Ruedenberg interference energy of the one-electron bond

The bond in H₂⁺ can be traced to one term of an energy decomposition. The electron density of the bonding orbital is split into the mean of two atomic densities and an interference part. For 1s orbitals with exponent ζ at distance R, and with w = ζR, the kinetic energy of the interference part is

I_T = −(ζ²/3) w² e^(−w) / (1 + S).

This is negative for every w > 0. The derivation below also gives the potential energy of the interference part, shows that it is positive, and places both terms in the complete binding energy.

1. Premises and conventions

Atomic units are used: energies are in hartree and lengths in bohr. The two protons are fixed at points A and B, a distance R apart, and r_a and r_b are the distances of the electron from them. The nonrelativistic Hamiltonian, including the repulsion of the protons, is

H = −½∇² − 1/r_a − 1/r_b + 1/R.

The basis consists of two normalised 1s functions with a common exponent ζ > 0:

a = (ζ³/π)^½ exp(−ζ r_a),  b = (ζ³/π)^½ exp(−ζ r_b).

The trial wave function is their bonding combination,

ψ = (a + b) / √(2(1 + S)),  S = ∫ a b d³r.  (1)

It is normalised, because ∫(a + b)² d³r = 2 + 2S.

Kinetic integrals are written in gradient form,

T_fg = ½ ∫ ∇f·∇g d³r.  (2)

By Green's theorem this equals ∫ f(−½∇²g) d³r for the functions used here. The surface term at infinity vanishes because the functions decay exponentially. The surface terms on small spheres around the nuclei vanish with the sphere area because the functions and their gradients are bounded.

The binding energy is measured from a hydrogen atom in its ground state, with energy −½, and a proton at infinite distance.

2. Splitting the density

Squaring (1) gives ρ = (a² + b² + 2ab) / (2(1 + S)). The quasi-classical density is defined as the mean of the two atomic densities, (a² + b²)/2. Subtracting it leaves

ρ_int = [a² + b² + 2ab − (1 + S)(a² + b²)] / (2(1 + S))
      = [ab − S(a² + b²)/2] / (1 + S).  (3)

The integral of ρ_int is (S − S)/(1 + S) = 0. Interference therefore moves charge from one region to another without changing its total amount.

The potential energy follows from ρ by multiplication and integration. The kinetic energy in (2) contains a gradient of each factor ψ, so the two factors must be kept apart. This is done with the density matrix γ(r, r′) = ψ(r)ψ(r′), from which

T = ½ ∫ [∇·∇′ γ(r, r′)] d³r, with r′ = r set after differentiation.  (4)

The same splitting is applied to γ. Its quasi-classical part is [a(r)a(r′) + b(r)b(r′)]/2, and the remainder is

γ_int = {[a(r)b(r′) + b(r)a(r′)]/2 − S[a(r)a(r′) + b(r)b(r′)]/2} / (1 + S).

For r′ = r this reduces to (3). Inserting it in (4), and using T_aa = T_bb by symmetry, gives the kinetic interference energy

I_T = (T_ab − S T_aa) / (1 + S).  (5)

The potential interference energy is

I_V = −∫ ρ_int (1/r_a + 1/r_b) d³r.  (6)

3. Coordinates and overlap

The integrals with two centres are done in prolate spheroidal coordinates,

ξ = (r_a + r_b)/R,  η = (r_a − r_b)/R,

with 1 ≤ ξ < ∞, −1 ≤ η ≤ 1 and an azimuth φ from 0 to 2π. In these coordinates

r_a r_b = (R²/4)(ξ² − η²),  d³r = (R³/8)(ξ² − η²) dξ dη dφ.

The product of the orbitals depends on ξ alone:

ab = (ζ³/π) e^(−wξ).

The azimuth integral gives 2π, and the prefactors combine to (ζ³/π)(R³/8)(2π) = w³/4. Hence

S = (w³/4) ∫₁^∞ dξ e^(−wξ) ∫₋₁¹ dη (ξ² − η²)
  = (w³/2) ∫₁^∞ e^(−wξ) (ξ² − 1/3) dξ.

With ∫₁^∞ e^(−wξ) dξ = e^(−w)/w and ∫₁^∞ ξ² e^(−wξ) dξ = e^(−w)(1/w + 2/w² + 2/w³), this becomes

S = e^(−w) (1 + w + w²/3).  (7)

The series of e^w contains 1 + w + w²/2 and further positive terms, so e^w > 1 + w + w²/3. Therefore 0 < S < 1 for w > 0.

4. Kinetic interference energy

The gradient of a 1s function points toward its nucleus and has magnitude ζ times the function. Let θ be the angle at the electron between the directions from A and from B. Then

|∇a|² = ζ² a²,  ∇a·∇b = ζ² ab cos θ.

The first relation and the normalisation give T_aa = ζ²/2. The second gives T_ab = (ζ²/2) ∫ ab cos θ d³r. The numerator of (5) is therefore

T_ab − S T_aa = −(ζ²/2) ∫ ab (1 − cos θ) d³r.  (8)

The integrand is nonnegative, and it is positive everywhere off the internuclear axis and on the axis between the nuclei. The sign of I_T is thus fixed before any integral is done. Its origin is also visible: where the two orbitals overlap, their gradients are not parallel, and they partly cancel in the sum a + b.

The law of cosines, R² = r_a² + r_b² − 2 r_a r_b cos θ, turns the angular factor into

1 − cos θ = [R² − (r_a − r_b)²] / (2 r_a r_b) = 2(1 − η²)/(ξ² − η²).

The denominator cancels against the volume element, and the integral factorises:

∫ ab (1 − cos θ) d³r = (w³/2) ∫₋₁¹ (1 − η²) dη ∫₁^∞ e^(−wξ) dξ
                     = (w³/2)(4/3)(e^(−w)/w)
                     = (2/3) w² e^(−w).

Inserting this in (8) and then in (5) gives

I_T = −(ζ²/3) w² e^(−w) / (1 + S).  (9)

5. Where the interference density is positive

The atomic densities in spheroidal coordinates are a² = (ζ³/π) e^(−w(ξ+η)) and b² = (ζ³/π) e^(−w(ξ−η)). Their mean is (ζ³/π) e^(−wξ) cosh(wη), so (3) becomes

ρ_int = (ζ³/π) e^(−wξ) [1 − S cosh(wη)] / (1 + S).  (10)

The sign depends on η alone. On the midplane η = 0, and ρ_int is positive there because S < 1. It changes sign on the two surfaces η = ±η₀, with

η₀ = arcosh(1/S) / w.  (11)

These surfaces lie between the nuclei if η₀ < 1, which is the condition S cosh w > 1. To prove it, write

S cosh w = ½(1 + w + w²/3)(1 + e^(−2w)) > ½(1 + w)(1 + e^(−2w)).

The function f(w) = (1 + w)(1 + e^(−2w)) − 2 vanishes at w = 0. Its derivative, 1 − (1 + 2w)e^(−2w), is positive for w > 0 because e^(2w) > 1 + 2w. Hence f > 0 and S cosh w > 1.

At the nuclei |η| = 1, so ρ_int is negative there. Interference takes charge from the regions around and behind the nuclei and puts it into the region around the midplane.

6. Potential interference energy

The attraction to both nuclei is

1/r_a + 1/r_b = (r_a + r_b)/(r_a r_b) = (4/R) ξ/(ξ² − η²).

The denominator again cancels against the volume element. With (10), and with the prefactor (ζ³/π)(R³/8)(2π)(4/R) = ζw², equation (6) becomes

I_V = −[ζw²/(1 + S)] ∫₁^∞ ξ e^(−wξ) dξ ∫₋₁¹ [1 − S cosh(wη)] dη.

The two integrals are e^(−w)(1 + w)/w² and 2 − 2S sinh(w)/w. Therefore

I_V = 2ζ e^(−w) (1 + w) [S sinh(w)/w − 1] / (1 + S).  (12)

The sign is that of the square bracket. Define

P = 1 + w + w²/3,  Q = 1 − w + w²/3.

Both are positive for w > 0; for Q this follows from its negative discriminant, 1 − 4/3. Since 2S sinh w = P(1 − e^(−2w)) and P − 2w = Q, the condition S sinh(w)/w > 1 is equivalent to Q > P e^(−2w), or

h(w) = 2w + ln Q − ln P > 0.

Here h(0) = 0. Differentiation and use of the common denominator PQ = 1 − w²/3 + w⁴/9 give

h′(w) = (2w⁴/9) / (1 − w²/3 + w⁴/9) > 0.

So h is positive for w > 0, and I_V > 0 for every ζ and R. Charge moved toward the midplane raises the potential energy in this model: the loss of attraction near the nuclei outweighs the gain between them.

7. Place in the binding energy

The quasi-classical density gives the remaining terms. By symmetry its energy, with the proton repulsion included, is

ζ²/2 − ζ − J + 1/R,  J = ∫ a²/r_b d³r,

where −ζ is the attraction of the density a² to its own nucleus, from ∫ a²/r_a d³r = 4ζ³ ∫₀^∞ r e^(−2ζr) dr = ζ. Subtracting the atomic energy −½ and adding the interference terms gives

ΔE = E_pr + E_qc + I_T + I_V,  (13)

with

E_pr = ζ²/2 − ζ + ½ = ½(ζ − 1)²,
E_qc = 1/R − J.

E_pr is the promotion energy, the cost of changing the exponent of the free atom from 1 to ζ. E_qc is the electrostatic energy between a proton and an undistorted atom of exponent ζ.

To find E_qc, use the shell theorem for the spherical density a². A shell of radius r < R contributes as if its charge were at the centre and cancels its share of 1/R. A shell with r > R contributes 1/r in place of 1/R. Hence

E_qc = 4ζ³ ∫_R^∞ r² e^(−2ζr) (1/R − 1/r) dr.

The substitution r = Rt turns this into

E_qc = (4w³/R) ∫₁^∞ e^(−2wt) (t² − t) dt = ζ e^(−2w) (1 + 1/w).  (14)

This is positive. In (13), then, E_pr ≥ 0, E_qc > 0 and I_V > 0, while I_T < 0. The kinetic interference energy is the only negative term for every ζ > 0 and R > 0. The wave function (1) gives binding precisely when |I_T| exceeds the sum of the other three terms.

Energy is plotted against the internuclear distance R for the four terms of (13) and their sum ΔE, with the exponent held at ζ = 1.24. Only I_T lies below zero among the four terms, and it pulls the sum below zero over a middle range of distances. At shorter and at longer distances the positive terms prevail, and this wave function does not bind.

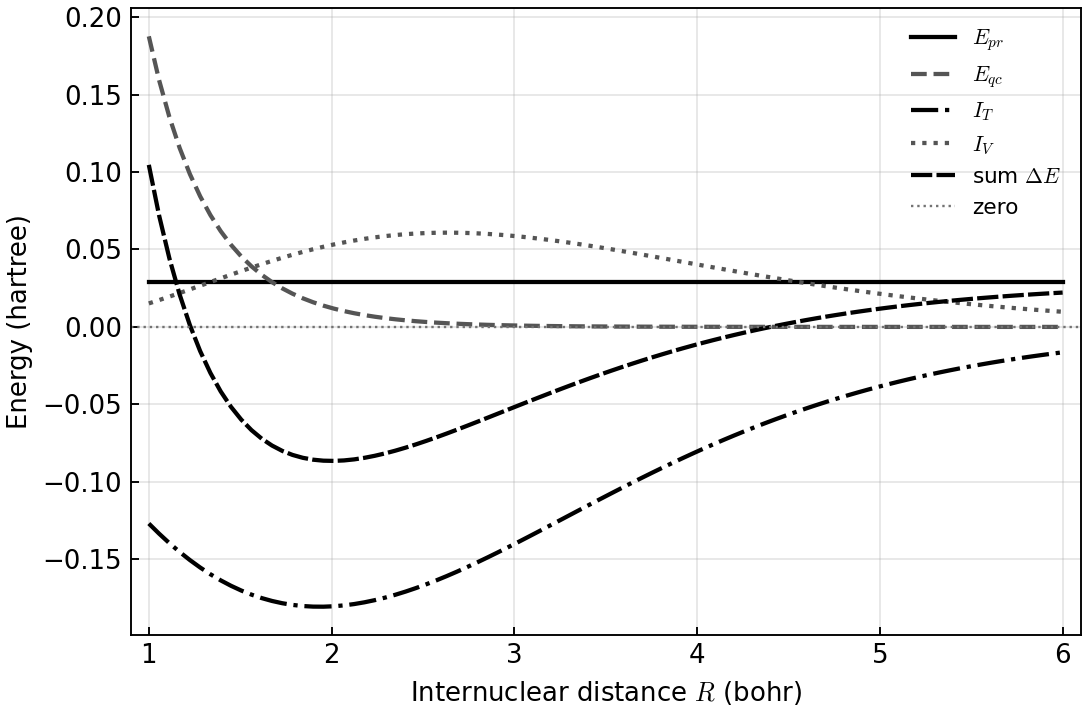

This statement refers to interference at a fixed exponent. The total kinetic energy of the molecule is ζ²/2 + I_T, and its difference from the value ½ of the free atom is

ΔT = ½(ζ² − 1) + I_T.  (15)

A contracted orbital, ζ > 1, makes the first term positive. The total kinetic energy can therefore rise on bond formation although its interference part is negative.

8. Numerical illustration: H₂⁺ with ζ = 1.24

The internuclear distance is set to R = 2 bohr. Then w = 2.48, and (7) gives S = 0.4631. The exponent of the free atom, ζ = 1, is evaluated at the same distance for comparison. Equations (9) and (12) to (14) give, in hartree:

Term | ζ = 1 | ζ = 1.24
Promotion E_pr | 0 | 0.0288
Quasi-classical E_qc | 0.0275 | 0.0122
Kinetic interference I_T | -0.1137 | -0.1804
Potential interference I_V | 0.0325 | 0.0529
Sum ΔE | -0.0538 | -0.0865

Both sums are negative, so both wave functions bind at this distance. For ζ = 1.24 the binding energy, at fixed nuclei, is 2.35 eV.

Contraction costs promotion energy and increases I_V, but it makes I_T more negative and reduces E_qc. The net effect is a lower energy than with ζ = 1.

For ζ = 1.24, equation (11) gives η₀ = 0.566. On the internuclear axis between the nuclei, η is the displacement from the midpoint divided by R/2; on the axis beyond them, |η| = 1. Along this axis interference therefore adds density within 0.566 bohr of the midpoint and removes it beyond.

Equation (15) gives ΔT = 0.0884 hartree. The total kinetic energy is higher than in the free atom: the increase from contraction, 0.2688 hartree, is larger than the decrease from interference, 0.1804 hartree.